# How the stretch overtone of a tetrahedral hydride responds to changes in its bonds

## The model and the question

Take a model process-gas molecule XH₄ of the silane type, with four identical X–H bonds assumed to point to the vertices of a regular tetrahedron. The model contains the bond stretches and omits bending, rotation and nuclear spin. With boson operators $a_i$ and occupations $n_i=a_i^\dagger a_i$, its Hamiltonian in wavenumber units is

$$H=\nu_0\sum_i n_i-J\sum_{i\ne j}a_i^\dagger a_j-x\sum_i n_i(n_i-1)+\sum_i\delta_i n_i .$$

We assume a bond wavenumber $\nu_0$ = 2200 cm⁻¹, a coupling $J$ = 20 cm⁻¹ and an anharmonicity $x$ = 30 cm⁻¹. The detunings $\delta_i$ describe changes to individual bonds. All results belong to this model.

Start with $x=\delta_i=0$. A single quantum with bond amplitudes $v_i$ lies at $\nu_0-3J$ if the amplitudes are equal, and at $\nu_0+J$ if they sum to zero. The three zero-sum modes form the species $F_2$. Two $F_2$ quanta give six overtone states at $2\nu_0+2J$ = 4440 cm⁻¹.

**In which direction, and how far, do these six states move when (1) the anharmonicity is switched on, and then (2) one bond or (3) two bonds are stiffened?**

## The product rule

The irreducible representations of the permutation group $S_N$ are labelled by Young shapes of $N$ boxes, listed by row length. Their characters $\chi^\lambda$ are real, so the multiplicity of shape $\kappa$ in the inner (Kronecker) product $\lambda\times\mu$ is

$$g_{\lambda\mu\kappa}=\frac1{N!}\sum_{\sigma\in S_N}\chi^\lambda(\sigma)\chi^\mu(\sigma)\chi^\kappa(\sigma).$$

The three factors commute, so $g$ is symmetric in all three shapes.

For $N\ge2$, permuting $N$ bonds gives the representation $M=[N]+[N-1,1]$: the uniform vector plus the zero-sum vectors, which form the standard representation. $M$ is induced from the trivial representation of the subgroup $S_{N-1}$ that fixes one bond. By the tensor identity for induced representations, $M\times\lambda$ is therefore obtained by restricting $\lambda$ to $S_{N-1}$ and inducing back to $S_N$.

By the branching rule, restriction removes one corner, meaning a box that ends both its row and its column. Induction then adds one box in every allowed position. A shape $\mu\ne\lambda$ can be reached by at most one route, because the intermediate shape must be the overlap of the two. The shape $\lambda$ returns once for each of its $c(\lambda)$ corners. Subtracting $[N]\times\lambda=\lambda$ leaves

$$[N-1,1]\times\lambda=\big(c(\lambda)-1\big)\,\lambda+\sum_{\mu}\mu ,$$

where the sum contains once each shape $\mu\ne\lambda$ reached by moving one box.

## Four bonds

The symmetry operations of the tetrahedron permute the bonds as $S_4$. We use these species labels and characters, with class sizes in brackets:

| Shape | Species | identity [1] | transposition [6] | double transposition [3] | 3-cycle [8] | 4-cycle [6] |
|---|---|---|---|---|---|---|
| [4] | $A_1$ | 1 | 1 | 1 | 1 | 1 |
| [3,1] | $F_2$ | 3 | 1 | −1 | 0 | −1 |
| [2,2] | $E$ | 2 | 0 | 2 | −1 | 0 |
| [2,1,1] | $F_1$ | 3 | −1 | −1 | 0 | 1 |
| [1,1,1,1] | $A_2$ | 1 | −1 | 1 | 1 | −1 |

The shape [3,1] has two corners, while the rectangles [4] and [2,2] have one each. Hence

$$F_2\times F_2=A_1+F_2+E+F_1,\qquad F_2\times E=F_2+F_1,\qquad F_2\times A_1=F_2 .$$

Two bosonic quanta occupy the symmetric part of $F_2\times F_2$. Its character is $\tfrac12[\chi(\sigma)^2+\chi(\sigma^2)]=(6,2,2,0,0)$, so the overtone consists of $A_1+F_2+E$. States with one or two quanta in the uniform mode add another $F_2$ and another $A_1$, making ten two-quantum states.

## Change 1: switch on the anharmonicity

**Reasoning.** Write $|2_i\rangle$ for two quanta on bond $i$, and $|ij\rangle$ for one each on bonds $i$ and $j$. The anharmonic term lowers each $|2_i\rangle$ by $2x$ and leaves each $|ij\rangle$ unchanged. Every species occurs once in the overtone, so each moves as a whole. Its first-order shift is $-2x$ times its weight on doubly occupied bonds.

The four states $|2_i\rangle$ carry $M=A_1+F_2$, so $E$ has zero weight and stays put. The projector onto one $F_2$ quantum has elements $P_{ii}=3/4$ and $P_{ij}=-1/4$ for $i\ne j$. The overtone projector thus has elements $P_{ij}^2$ between the states $|2_i\rangle$. The eigenvalues of this matrix are the weights: $3/4$ for $A_1$ and $1/2$ for $F_2$. For $x\ll J$ we predict shifts of $-3x/2$ for $A_1$ and $-x$ for $F_2$.

**Calculation.** For $A_1$, take the normalised uniform sums of the $|2_i\rangle$ and of the $|ij\rangle$. For $F_2$, take a real zero-sum unit vector $v$ and form

$$|2;v\rangle=\sum_i v_i|2_i\rangle,\qquad |11;v\rangle=\frac1{\sqrt2}\sum_{i<j}(v_i+v_j)|ij\rangle .$$

The $E$ states are

$$|E_a\rangle=\frac{2|12\rangle+2|34\rangle-|13\rangle-|24\rangle-|14\rangle-|23\rangle}{\sqrt{12}},\qquad |E_b\rangle=\frac{|13\rangle+|24\rangle-|14\rangle-|23\rangle}{2}.$$

The coupling is $-\sqrt2J$ between $|2_i\rangle$ and $|ij\rangle$, and $-J$ between pairs that share one bond. Measured from $2\nu_0$, the blocks are

$$H_A=\begin{pmatrix}-2x&-2\sqrt3J\\-2\sqrt3J&-4J\end{pmatrix},\qquad H_F=\begin{pmatrix}-2x&-2J\\-2J&0\end{pmatrix},\qquad H_E=2J .$$

The upper eigenvalues belong to the overtone. Their shifts from $2J$ are

$$\Delta_A=\sqrt{(x-2J)^2+12J^2}-x-4J,\qquad \Delta_F=\sqrt{x^2+4J^2}-x-2J,\qquad \Delta_E=0 .$$

The table compares a small trial value of $x$ with the full assumed value, all in cm⁻¹.

| $x$ | $A_1$ predicted | $A_1$ calculated | $F_2$ predicted | $F_2$ calculated |
|---|---|---|---|---|
| 2 | −3 | −2.98 | −2 | −1.95 |
| 30 | −45 | −40 | −30 | −20 |

Both levels fall, by less than the linear prediction. The weight of $|2;v\rangle$ in the upper $F_2$ level follows from the Hellmann–Feynman theorem:

$$w=-\frac12\frac{d\Delta_F}{dx}=\frac12\left(1-\frac{x}{\sqrt{x^2+4J^2}}\right).$$

It decreases from $1/2$ to 0.200 at the full anharmonicity, which we keep from here on.

## Change 2: stiffen one bond

**Reasoning.** Split the detunings into their mean and a zero-sum remainder, $\delta_i=\bar\delta+d_i$. The mean raises every two-quantum state by $2\bar\delta$. The remainder $D=\sum_i d_in_i$ transforms as [3,1].

Assume detunings small compared with the gaps between levels. By the Wigner–Eckart theorem, $D$ has $c(\lambda)-1$ independent reduced matrix elements within a level $\lambda$. The rectangles $A_1$ and $E$ have none, so they move by $2\bar\delta$ at first order. The $F_2$ level has one and can split. Its mean still moves by $2\bar\delta$, because the trace over a level is an invariant and [3,1] contains none.

For $\delta_4=\delta>0$ with the other detunings zero, $A_1$, $E$ and the centre of $F_2$ should all rise by $\delta/2$. The $F_2$ component with amplitude on bond 4 should rise most.

**Calculation.** Within the upper $F_2$ level,

$$\langle v|D|v'\rangle=2w\sum_i d_iv_iv_i' .$$

The states $|ij\rangle$ contribute nothing here: complementary pairs, such as 12 and 34, have equal amplitude products and opposite values of $d_i+d_j$.

For one stiffened bond, the sum equals $\delta\,(v_4v_4'-v\cdot v'/4)$. The singlet $v=(-1,-1,-1,3)/\sqrt{12}$ therefore moves by $\delta(1/2+w)$, and the doublet with $v_4=0$ moves by $\delta(1-w)/2$. For $\delta$ = 1 cm⁻¹, diagonalising all ten states gives the last column, with shifts in cm⁻¹:

| Level | First-order formula | Predicted | Diagonalised |
|---|---|---|---|
| $A_1$ | $\delta/2$ | 0.500 | 0.485 |
| $F_2$ doublet | $\delta(1-w)/2$ | 0.400 | 0.390 |
| $F_2$ singlet | $\delta(1/2+w)$ | 0.700 | 0.719 |
| $E$, both states | $\delta/2$ | 0.500 | 0.510 |

## Change 3: stiffen two bonds

**Reasoning.** Set $\delta_1=\delta_2=\delta$ and $\delta_3=\delta_4=0$. The mean shift doubles to $\delta$. The surviving permutations, generated by (12) and (34), commute and so enforce no degeneracy. Nevertheless, the single corner of [2,2] forbids a first-order splitting of $E$.

Since $F_2\times E=F_2+F_1$ and the ten states contain no $F_1$, $D$ couples $E$ to the two $F_2$ levels alone. Both lie below $E$, so the second-order shift cannot be negative. On the states $|ij\rangle$, $D$ has magnitude at most $|\delta|$, and the nearer gap is $|\Delta_F|$. We predict a quadratic splitting no larger than $\delta^2/|\Delta_F|$, which for $\delta$ = 1 cm⁻¹ is 0.0500 cm⁻¹.

**Calculation.** Now $d=\delta z$ with $z=(1,1,-1,-1)/2$. In the $F_2$ level, the vectors $(0,0,1,-1)/\sqrt2$, $z$ and $(1,-1,0,0)/\sqrt2$ diagonalise $D$. Their first-order shifts are $\delta(1-w)$, $\delta$ and $\delta(1+w)$, a total spread of $2w\delta$.

In the $E$ level, $D|E_b\rangle=0$ and $D|E_a\rangle=\sqrt{2/3}\,\delta\,|11;z\rangle$. At second order, $E_a$ thus rises above $E_b$ by

$$s_E=\frac23\,\delta^2\left[(2J-H_F)^{-1}\right]_{22}=\frac{(J+x)\,\delta^2}{3Jx},$$

where the index 2 denotes $|11;z\rangle$. All entries below are in cm⁻¹.

| $\delta$ | $2w\delta$ | $F_2$ spread, diagonalised | $s_E$ | $E$ splitting, diagonalised |
|---|---|---|---|---|
| 1.0 | 0.400 | 0.400 | 0.0278 | 0.0278 |
| 2.0 | 0.800 | 0.800 | 0.1111 | 0.1107 |

Doubling the detuning multiplies the $F_2$ spread by 2.00 and the $E$ splitting by 3.99. The level with two corners splits linearly, while the rectangular one splits quadratically.

The plot below shows both splittings against the detuning of the two bonds on logarithmic axes, at $J$ = 20 cm⁻¹ and $x$ = 30 cm⁻¹. The diagonalised results follow $2w\delta$ with slope 1 for $F_2$ and $s_E$ with slope 2 for $E$. The $E$ splitting falls visibly below $s_E$ only as $\delta$ approaches the gap $|\Delta_F|$ = 20 cm⁻¹.

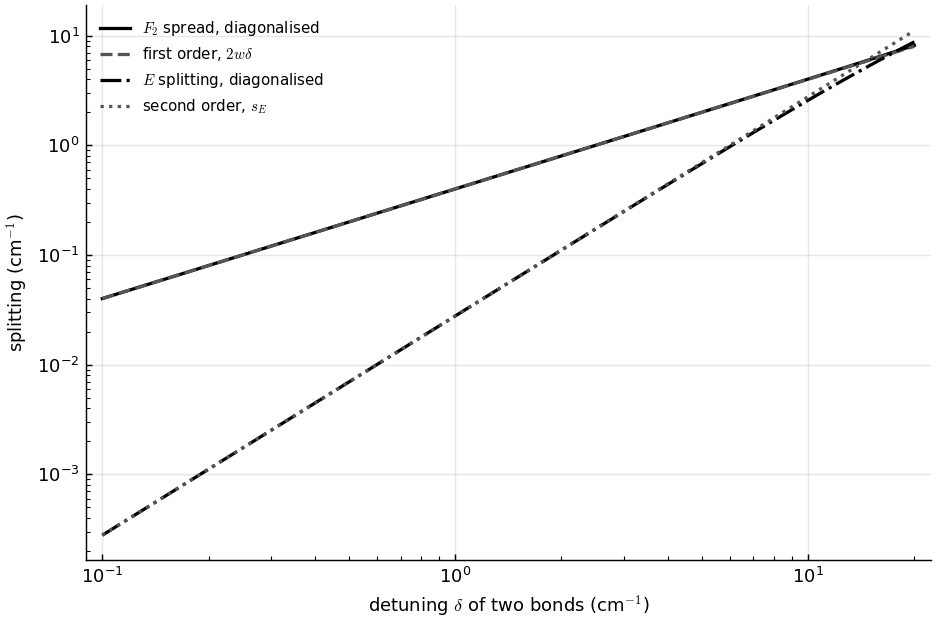

